# Nuclear cusp and the Kohn–Sham potential at a nucleus: the missing factor of 2

**The attempt in section 2 is wrong.** It gives the density the logarithmic slope $-Z$ at the nucleus, where $-2Z$ belongs. It therefore finds a $1/r$ term in the exact Kohn–Sham potential beyond that of the nucleus, and it gets the wrong coefficient for the $1/r$ term of a generalised gradient approximation (GGA). The worked case is Li$^+$ with Becke 88 (B88) exchange.

## 1. Premises and conventions

We use Hartree atomic units and the nonrelativistic Hamiltonian, with a fixed point nucleus of charge $Z$ at the origin. Two electrons occupy a singlet ground state with a spherical density $n(r)$. A prime on a function of $r$ means $d/dr$. We take $n$ to be positive and twice continuously differentiable in $r$ down to $r=0$, so that

$$n(r)=n_0\left[1-\kappa r+br^2+o(r^2)\right],\qquad \kappa=-\frac{n'(0)}{n_0}. \tag{1}$$

The **pole coefficient** of a potential $v$ is the limit of $r\,v(r)$ as $r\to0$. The word **exact** labels the Kohn–Sham potentials that reproduce the interacting ground-state density.

**Inversion.** Both electrons occupy the orbital $\phi=\sqrt{n/2}$, which obeys

$$-\tfrac12\nabla^2\phi+v_s\phi=\varepsilon\phi,\qquad v_s=-\frac Zr+v_{Hxc},\qquad v_{Hxc}=v_H+v_{xc}.$$

Dividing by $\phi$ and using $\nabla^2\phi=\phi''+2\phi'/r$ gives

$$v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n}=\varepsilon+\frac{n''}{4n}+\frac{n'}{2rn}-\frac{n'^2}{8n^2}. \tag{2}$$

The Hartree potential at the nucleus, $v_H(0)=4\pi\int_0^\infty r\,n\,dr$, is finite. Hence $v_{Hxc}$ and $v_{xc}$ have the same pole coefficient.

**GGA.** The energy is $\int f(n,\sigma)\,d^3r$ with $\sigma=|\nabla n|^2$. Subscripts on $f$ denote partial derivatives, and $f$ is taken to be twice continuously differentiable near the values of $n$ and $\sigma$ at the nucleus. The first variation is $\int(f_n\,\delta n+2f_\sigma\nabla n\cdot\nabla\delta n)\,d^3r$. Integration by parts gives

$$v_{xc}^{\rm GGA}=f_n-2\nabla\cdot(f_\sigma\nabla n)=f_n-\frac{4f_\sigma n'}{r}-2\,(f_\sigma n')'. \tag{3}$$

**B88 exchange.** With each spin density equal to $n/2$, the functional is defined by

$$f=-n^{4/3}\left[C_x+2^{-1/3}\beta\,g(x)\right],\qquad g(x)=\frac{x^2}{1+6\beta x\,\operatorname{arsinh}x},\qquad x=\frac{2^{1/3}\sqrt\sigma}{n^{4/3}}, \tag{4}$$

where $C_x=\tfrac34(3/\pi)^{1/3}$. We assume the parameter value $\beta$ = 0.0042 and add no correlation functional.

## 2. The attempt (wrong)

**Line 1.** By Kato's cusp theorem, the wave function averaged over the directions of one electron has the logarithmic slope $-Z$ when that electron reaches the nucleus.

**Line 2.** The density is built from the wave function, so it inherits this slope:

$$n'(0)=-Z\,n_0\qquad\text{(wrong)}.$$

**Line 3.** In Eq. (2) the singular term is $n'/(2rn)$, which now behaves as $-Z/(2r)$. Subtracting the nuclear potential leaves

$$v_{Hxc}=+\frac{Z}{2r}+O(1)\qquad\text{(wrong)}.$$

**Line 4.** In Eq. (3) the singular term is $-4f_\sigma n'/r$. With $\sigma=Z^2n_0^2$ at the nucleus,

$$v_{xc}^{\rm GGA}=\frac{4Zn_0\,f_\sigma(n_0,Z^2n_0^2)}{r}+O(1)\qquad\text{(wrong)}.$$

**Line 5.** For Li$^+$, $Z$ = 3, and the assumed model density of section 6 has $n_0$ = 13.68 bohr$^{-3}$. The attempt then gives the pole coefficient 1.50 for the exact $v_{xc}$ and −0.0243 for B88 exchange. Its wrong conclusion is that exchange and correlation cancel half of the nuclear charge at the origin, and that B88 misses this repulsive pole.

## 3. The symptom

**The pole survives when the interaction is switched off.** Lines 1 to 3 use no property of the electron–electron repulsion, so they apply unchanged to two noninteracting electrons. For that system $v_{Hxc}=0$ by definition, and the ground state is hydrogenic:

$$\phi=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad n=\frac{2Z^3}{\pi}\,e^{-2Zr},\qquad \varepsilon=-\frac{Z^2}{2}.$$

Inserting this density into Eq. (2) gives

$$v_s=-\frac{Z^2}{2}+Z^2-\frac Zr-\frac{Z^2}{2}=-\frac Zr,$$

as it must. Line 3 instead predicts screening by half the nuclear charge among electrons that do not interact.

**The argument contradicts its own output.** The Kohn–Sham system of line 3 has a potential with the singular part $-(Z/2)/r$. Applying line 2 to that system gives $n'(0)=-(Z/2)\,n_0$. But the Kohn–Sham system has the same density as the interacting one, for which line 2 claimed $n'(0)=-Zn_0$. With $Z>0$ and $n_0>0$, the two statements cannot both hold.

## 4. The faulty line

**Line 2 is at fault.** The slope $-Z$ belongs to an amplitude, and the density is quadratic in the amplitude. For the doubly occupied orbital,

$$\frac{n'}{n}=\frac{(2\phi^2)'}{2\phi^2}=2\,\frac{\phi'}{\phi}.$$

The hydrogenic case shows the same factor in its exponents, $e^{-Zr}$ for the orbital and $e^{-2Zr}$ for the density. Line 1 is right, and lines 3 to 5 are correct algebra on a false input. That input enters line 4 twice: in the prefactor $n'(0)$, and in the value of $\sigma$ at which $f_\sigma$ is evaluated.

## 5. The mended derivation

### The density slope

Let $\Psi(\mathbf r,\mathbf r_2)$ be the real spatial wave function, and hold $\mathbf r_2\neq0$ fixed. Near $r=0$ it has the form underlying Kato's theorem,

$$\Psi=\Psi_0(\mathbf r_2)+r\,\Psi_1(\mathbf r_2)+\mathbf r\cdot\mathbf a(\mathbf r_2)+\dots$$

We take the remainder to be $o(r)$ and to contribute no $1/r$ term to the Schrödinger equation, and we take the expansion to be integrable term by term over $\mathbf r_2$.

Since $\nabla^2r=2/r$ and $\nabla^2(\mathbf r\cdot\mathbf a)=0$, the kinetic energy of the first electron contributes $-\Psi_1/r$. Its attraction to the nucleus contributes $-Z\Psi_0/r$. The repulsion $1/|\mathbf r-\mathbf r_2|$ and the terms of the second electron stay bounded as $r\to0$. The two singular terms must therefore cancel, which gives $\Psi_1=-Z\Psi_0$.

Squaring the wave function gives

$$\Psi^2=\Psi_0^2\,(1-2Zr)+2\Psi_0\,\mathbf r\cdot\mathbf a+o(r).$$

The term in $\mathbf a$ vanishes on averaging over the directions of $\mathbf r$. With $n=2\int\Psi^2\,d^3r_2$, the spherically averaged density $n_{\rm av}$ obeys

$$\left.\frac{dn_{\rm av}}{dr}\right|_{r=0}=-2Z\,n_0. \tag{5}$$

Our density is spherical, so $n_{\rm av}=n$ and $\kappa=2Z$. The repulsion took no part in the cancellation: the cusp is produced by $-Z/r$ alone.

### The exact potential

Equation (1) gives $n'/n=-\kappa+(2b-\kappa^2)r+o(r)$ and $n''/n\to2b$. Equation (2) becomes

$$v_s=-\frac{\kappa}{2r}+\varepsilon+\frac{3b}{2}-\frac{5\kappa^2}{8}+o(1). \tag{6}$$

The pole coefficient of $v_{Hxc}$ is thus $Z-\kappa/2$, which vanishes for $\kappa=2Z$. **The exact $v_{Hxc}$ has no $1/r$ term at the nucleus.** It tends to the finite value

$$v_{Hxc}(0)=\varepsilon+\frac{3b}{2}-\frac{5Z^2}{2}. \tag{7}$$

Both symptoms are gone. The hydrogenic density has $b=2Z^2$ and $\varepsilon=-Z^2/2$, for which Eq. (7) gives zero. The Kohn–Sham potential has the same singular part as the nuclear potential, so both systems have the same density slope.

### The GGA potential

Under the premises of section 1, $f_n$ and $(f_\sigma n')'$ are bounded near the nucleus. The middle term of Eq. (3) then gives the pole coefficient

$$A(\kappa)=4\kappa\,n_0\,f_\sigma(n_0,\kappa^2n_0^2). \tag{8}$$

For a density that obeys Eq. (5),

$$\boxed{\,v_{xc}^{\rm GGA}=\frac{8Z\,n_0\,f_\sigma(n_0,4Z^2n_0^2)}{r}+O(1)\,} \tag{9}$$

A GGA with $f_\sigma\neq0$ at the nucleus therefore has a pole that the exact potential lacks.

### B88 exchange

Write $g_x=dg/dx$. Since $\partial x/\partial\sigma=x/(2\sigma)$, Eq. (4) gives $f_\sigma=-\beta g_x/(2\sqrt\sigma)$. At the nucleus $\sqrt\sigma=\kappa n_0$, so Eq. (8) reduces to

$$A(\kappa)=-2\beta\,g_x(x_0),\qquad x_0=\frac{2^{1/3}\kappa}{n_0^{1/3}}, \tag{10}$$

with

$$g_x=\frac{x\left[2+6\beta x\left(\operatorname{arsinh}x-x/\sqrt{1+x^2}\right)\right]}{\left(1+6\beta x\,\operatorname{arsinh}x\right)^2}.$$

For $x>0$ we have $\operatorname{arsinh}x=\int_0^x dt/\sqrt{1+t^2}>x/\sqrt{1+x^2}$, so $g_x>0$. The B88 pole is attractive for every $\kappa>0$, and a check of its sign cannot reveal the slip.

## 6. Size of the error for Li$^+$

### The model density

Equation (10) needs $n_0$. We represent Li$^+$ by the model density

$$n=n_0\,e^{-2Zr}\cosh^2\lambda r,\qquad \frac{2}{\pi n_0}=\frac{1}{2Z^3}+\frac14\left[\frac{1}{(Z-\lambda)^3}+\frac{1}{(Z+\lambda)^3}\right],$$

with an assumed screening parameter $\lambda$ = 0.8 bohr$^{-1}$. The second relation normalises the density to two electrons. The model obeys Eq. (5) and has $b=2Z^2+\lambda^2$. Every number below that depends on $\lambda$ is a result of this model.

Choosing $v_s\to0$ at infinity fixes $\varepsilon=-(Z-\lambda)^2/2$, and Eq. (2) gives

$$v_{Hxc}=Z\lambda\,(1-\tanh\lambda r)+\frac{\lambda\tanh\lambda r}{r}. \tag{11}$$

At the nucleus this equals $Z\lambda+\lambda^2$ = 3.04 hartree, in agreement with Eq. (7).

### Wrong and mended values

Both columns use the same $n_0$, so they differ through the slope alone. Pole coefficients are in hartree bohr, and the other entries are in atomic units too.

| Quantity at the nucleus | Attempt (wrong), $\kappa=Z$ | Mended, $\kappa=2Z$ |
|---|---|---|
| $n'(0)$ | −41.0 | −82.1 |
| $x_0$ | 1.58 | 3.16 |
| B88 $f_\sigma$ | −1.48 × 10⁻⁴ | −1.27 × 10⁻⁴ |
| Pole coefficient of the exact $v_{xc}$ | 1.50 | 0 |
| Pole coefficient $A$ of B88 | −0.0243 | −0.0417 |
| B88 coefficient minus exact coefficient | −1.52 | −0.0417 |

**Exact potential.** At $r$ = 0.01 bohr the spurious term $Z/(2r)$ amounts to 150 hartree, whereas the whole of $v_{Hxc}$ from Eq. (11) is 3.02 hartree.

**B88 potential.** The wrong coefficient is $g_x(x_0/2)/g_x(x_0)$ = 0.583 times the right one, with $x_0$ taken at $\kappa=2Z$. Its magnitude is too small by 41.7 %. The ratio exceeds 1/2 because the slip halves the prefactor but also divides $\sigma$ by 4, which multiplies $f_\sigma$ by 1.17. Repairing the prefactor while keeping the wrong $\sigma$ therefore overshoots the magnitude by 16.6 %.

**Comparison of the two.** The attempt overstates the gap between the B88 and exact pole coefficients by a factor of 36.5. It also assigns the defect wrongly: B88 adds an attractive pole to a potential that should be finite.

### Check against the full potentials

The model has $\lambda<Z$, so $n'<0$ at every radius and $f_\sigma n'=\beta g_x/2$. Equation (3) becomes

$$v_x^{\rm B88}=-\frac43n^{1/3}\left[C_x+2^{-1/3}\beta\,(g-xg_x)\right]-\frac{2\beta g_x}{r}-\beta\,\frac{dg_x}{dr}, \tag{12}$$

with $x=2^{4/3}(Z-\lambda\tanh\lambda r)/n^{1/3}$. Equations (11) and (12) give the following products, in hartree bohr.

| $r$ (bohr) | $r\,v_{Hxc}$ | $r\,v_x^{\rm B88}$ |
|---|---|---|
| 0.1 | 0.285 | −0.235 |
| 0.01 | 0.0302 | −0.0648 |
| 0.001 | 0.00304 | −0.0441 |
| 0.0001 | 3.04 × 10⁻⁴ | −0.0419 |
| limit $r\to0$ | 0 | −0.0417 |

Both columns approach the mended pole coefficients.

Towards the nucleus the curve of $r\,v_x^{\rm B88}$ levels off at the mended coefficient −0.0417 hartree bohr and never reaches the attempt's −0.0243 hartree bohr. It is plotted with $r\,v_{Hxc}$ against $r$ on a logarithmic axis, for the model density with $Z$ = 3 and $\lambda$ = 0.8 bohr$^{-1}$, and with $\beta$ = 0.0042. The curve of $r\,v_{Hxc}$ falls to zero, whereas the attempt's limit $Z/2$ = 1.50 hartree bohr lies far above the plotted range.

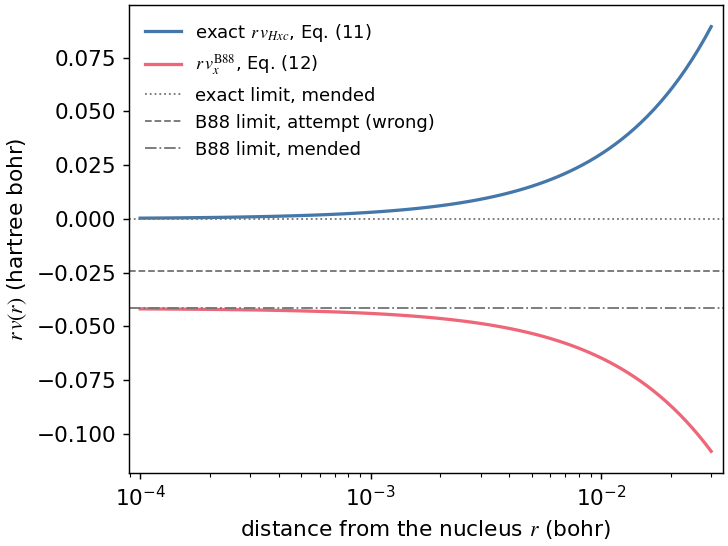

### Effect on a B88 orbital

By Eq. (6), a density of the form (1) generated by a potential with the singular part $-Z_s/r$ has $\kappa=2Z_s$. The potential $-Z/r+v_H+v_x^{\rm B88}$ has $Z_s=Z-A$. If it is built from the model density, its lowest orbital yields $\kappa$ = 6.083 bohr$^{-1}$, which exceeds $2Z$ by 1.39 %. The wrong coefficient would put this excess at 0.81 %.

A self-consistent B88 density of the form (1), with $\kappa>0$, must satisfy

$$\kappa=2Z+4\beta\,g_x(x_0),$$

with $x_0$ formed from its own $\kappa$ and $n_0$. Since $g_x>0$, its cusp is steeper than the cusp $\kappa=2Z$ of the interacting density.